**Well-proximity averages at a straight well edge, and the current hidden in them**

A transistor of width W lies beside a straight well-mask edge that runs parallel to the current. The distance from the edge is u. The channel starts at u = SC and ends at u = SC + W. A strip of channel at u has its threshold voltage shifted by

δ(u) = K [f_A(u) + w f_B(u)], f_A = (S0/u)², f_B = (u/S0) exp(−10u/S0),

where the reference length S0, the voltage K and the pure number w are assumed model parameters. With λ = S0/10, the averages over the width are

SCA = (S0²/W) [1/SC − 1/(SC + W)],
SCB = (1/(10W)) [(SC + λ) exp(−SC/λ) − (SC + W + λ) exp(−(SC + W)/λ)],

and the transistor is assigned the threshold shift

μ = K (SCA + w SCB).

The comments below examine one assumption: that the threshold shift of the whole transistor is the width average of δ. Angle brackets ⟨ ⟩ denote that average, (1/W) times the integral from SC to SC + W.

**Comment 1. On "averaging gives SCA and SCB"**

The antiderivative of f_A is −S0²/u, which gives SCA at once. For f_B, integration by parts gives

∫ u exp(−u/λ) du = −λ (u + λ) exp(−u/λ).

The factor 1/S0 in f_B turns the leading λ into 1/10. The minus sign puts the near edge first in SCB.

SCA also has a form without a subtraction. Put p = S0/SC and q = S0/(SC + W). Then W/S0 = 1/q − 1/p = (p − q)/(pq), so

SCA = (S0/W)(p − q) = pq = S0²/[SC (SC + W)].

The average of the inverse square is therefore its value at the geometric mean of the two edge distances.

**Comment 2. On "the threshold shift of the transistor"**

Here the shift of the whole transistor is defined through the current. Take these premises:

- The strips conduct in parallel, from a common source to a common drain, without exchanging current.
- They have the same length and differ in threshold voltage alone.
- At fixed drain voltage, the current per unit width is g(V − δ), where V is the gate voltage minus the unshifted threshold voltage, and g is a smooth increasing function.

The effective shift Δ is the one which, given to every strip alike, yields the same total current:

g(V − Δ) = ⟨g(V − δ)⟩. (1)

The assumption enters here. Replacing Δ by μ = ⟨δ⟩ means exchanging the average with the function g. If g is linear over the range covered by V − δ, the exchange is allowed and Δ = μ. The integrals SCA and SCB are correct for any g, but their linear use as a threshold shift needs this further premise.

**Comment 3. On the first correction when g is curved**

Write δ = μ + η, so that ⟨η⟩ = 0, and let σ² = ⟨η²⟩. Expand both sides of (1) about V − μ:

left: g − g′ (Δ − μ) + …
right: g + (1/2) g″ σ² + …

The term linear in η has averaged to zero. Since Δ − μ is of second order in δ, its square is of fourth order and can be dropped here. Hence

Δ = μ − σ² g″/(2g′) + terms of third order in δ. (2)

The correction needs two things at once: a curved characteristic and a threshold voltage that varies across the width. For an increasing g that curves upwards, it lowers the effective shift.

Three forms of g show what this means.

- Linear region, g proportional to V − δ minus a constant: g″ = 0, and there is no correction.
- Square-law saturation, g proportional to (V − δ)²: g″/g′ = 1/(V − μ), and the correction is −σ²/[2(V − μ)].
- Subthreshold conduction, g proportional to exp[(V − δ)/s] with s = n kB T/q_e: g″/g′ = 1/s, and the correction is −σ²/(2s).

Here n is the assumed subthreshold slope factor, T the assumed temperature and q_e the elementary charge. The first two forms require every strip to be above threshold, the third requires every strip to be in the exponential range.

**Comment 4. On the variance that the two averages do not contain**

SCA and SCB are first moments. The correction needs second moments, which also have closed forms:

⟨f_A²⟩ = (S0⁴/(3W)) [1/SC³ − 1/(SC + W)³],
⟨f_A f_B⟩ = (S0/W) [E₁(SC/λ) − E₁((SC + W)/λ)],
⟨f_B²⟩ = (λ/(2W S0²)) [H(SC) − H(SC + W)], H(u) = (u² + λu + λ²/2) exp(−2u/λ).

E₁(x) is the integral of exp(−t)/t from t = x to infinity. It appears because the product f_A f_B equals (S0/u) exp(−u/λ). The variance is then

σ² = K² [⟨f_A²⟩ + 2w ⟨f_A f_B⟩ + w² ⟨f_B²⟩ − (SCA + w SCB)²].

For the inverse-square part alone, the notation of Comment 1 gives ⟨f_A²⟩ = pq (p² + pq + q²)/3. Subtracting (pq)² leaves

variance of f_A = pq (p − q)²/3.

So for w = 0 the subthreshold correction, as a fraction of the mean shift, has the size

σ²/(2sμ) = K (p − q)²/(6s). (3)

**Comment 5. On "a wide transistor dilutes the effect"**

Dilution applies to the shift, but not to the relative error of averaging. Let W grow at fixed SC with w = 0. Then q tends to zero, the mean shift K pq falls as 1/W, and the ratio (3) rises towards K S0²/(6s SC²). The correction falls as 1/W too, so it keeps its share of the shift.

In the opposite limit of small W, p − q tends to W S0/SC², and the ratio vanishes as W². A narrow transistor has nearly one threshold voltage, and then the form of g does not matter at this order.

**Comment 6. On the size for one transistor**

Take a silicon nMOS model transistor with a channel length of 90 nm, W = 1 µm and SC = 0.3 µm from the mask edge of its boron well. The channel length is common to all strips and cancels in (1). The assumed parameters are S0 = 1 µm, K = 5 mV, w = 50, n = 1.4 and T = 300 K. The positive K represents a threshold voltage raised by extra boron near the edge.

| Quantity | Value |
|---|---|
| SCA | 2.56 |
| SCB | 0.00199 |
| Mean shift μ | 13.3 mV |
| Standard deviation σ | 12.7 mV |
| Subthreshold scale s | 36.2 mV |
| First correction −σ²/(2s) | −2.23 mV |

In subthreshold, the first correction removes 17 percent of the mean shift. With w = 0, formula (3) gives 15 percent at this width and 26 percent in the limit of large W.

The term with f_B supplies 3.7 percent of the mean shift. Setting w = 0 would lower σ² by 13 percent. For this transistor f_B thus matters more for the correction than for the mean.

**Comment 7. On stopping at the second order**

Both f_A and f_B decrease for u > λ, so the largest shift in the channel is at u = SC. It is 59.3 mV, which exceeds s. The truncated series therefore needs a check. For the exponential g, equation (1) can be solved without expansion:

Δ = −s ln⟨exp(−δ/s)⟩. (4)

Numerical integration gives Δ = 11.5 mV. The complete reduction μ − Δ is 1.84 mV, or 14 percent of the mean shift. The first correction has the right sign and overstates the reduction.

The next term in the series of the logarithm is +⟨η³⟩/(6s²), here 0.441 mV. It is positive because the strips close to the well edge form a tail of large shifts. Adding it brings the series to 11.5 mV, closer to the result of (4).

The reduction μ − Δ in subthreshold is plotted here against the edge distance SC, from (4) and from the series stopped at second and at third order, with W = 1 µm, S0 = 1 µm, K = 5 mV, w = 50, n = 1.4 and T = 300 K held fixed. Far from the edge the three curves nearly coincide. Towards the edge they separate, with the first correction above the full result and the third-order series below it.

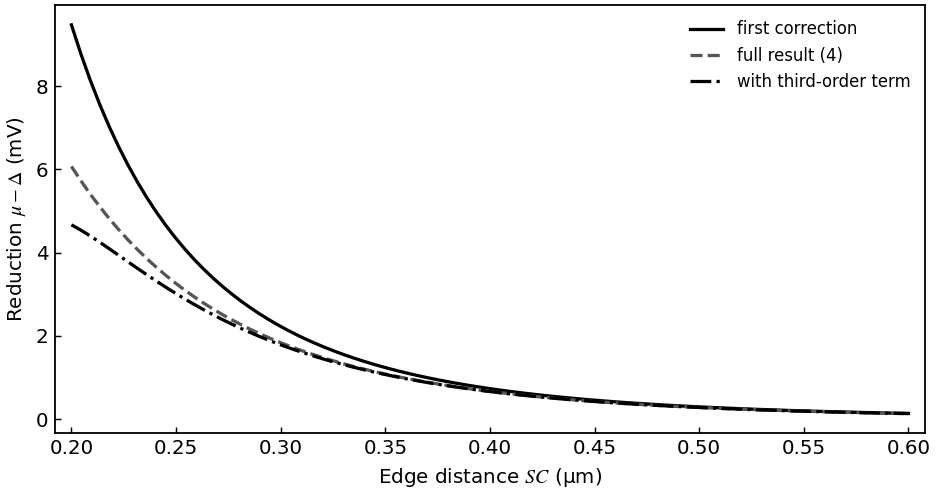

**Comment 8. On reading the shift from a measured curve**

Equation (4) contains no V. In the exponential range the whole curve of ln(current) against gate voltage is therefore displaced by Δ, and its slope is unchanged. A threshold voltage read at a fixed current within this range shifts by Δ. A threshold voltage extrapolated from the linear region shifts by μ. Under the stated premises, the two readings of the same transistor differ in their proximity shift by μ − Δ.

If μ is inserted into the subthreshold current, the current comes out too small. The strip model gives a current larger by the factor exp[(μ − Δ)/s] = 1.05.

In square-law saturation, (1) can also be solved directly, since ⟨(V − δ)²⟩ = (V − μ)² + σ²:

Δ = V − √[(V − μ)² + σ²].

At an assumed V = 0.3 V, every strip is above threshold, and the reduction μ − Δ is 0.281 mV. This is smaller than in subthreshold because V − μ has taken the place of s and is larger.

For one transistor and one well edge, the linear formula thus gives the shift of the linear-region threshold voltage. The subthreshold shift needs the variance as well, and to first correction it is

Δ = K (SCA + w SCB) − σ²/(2s).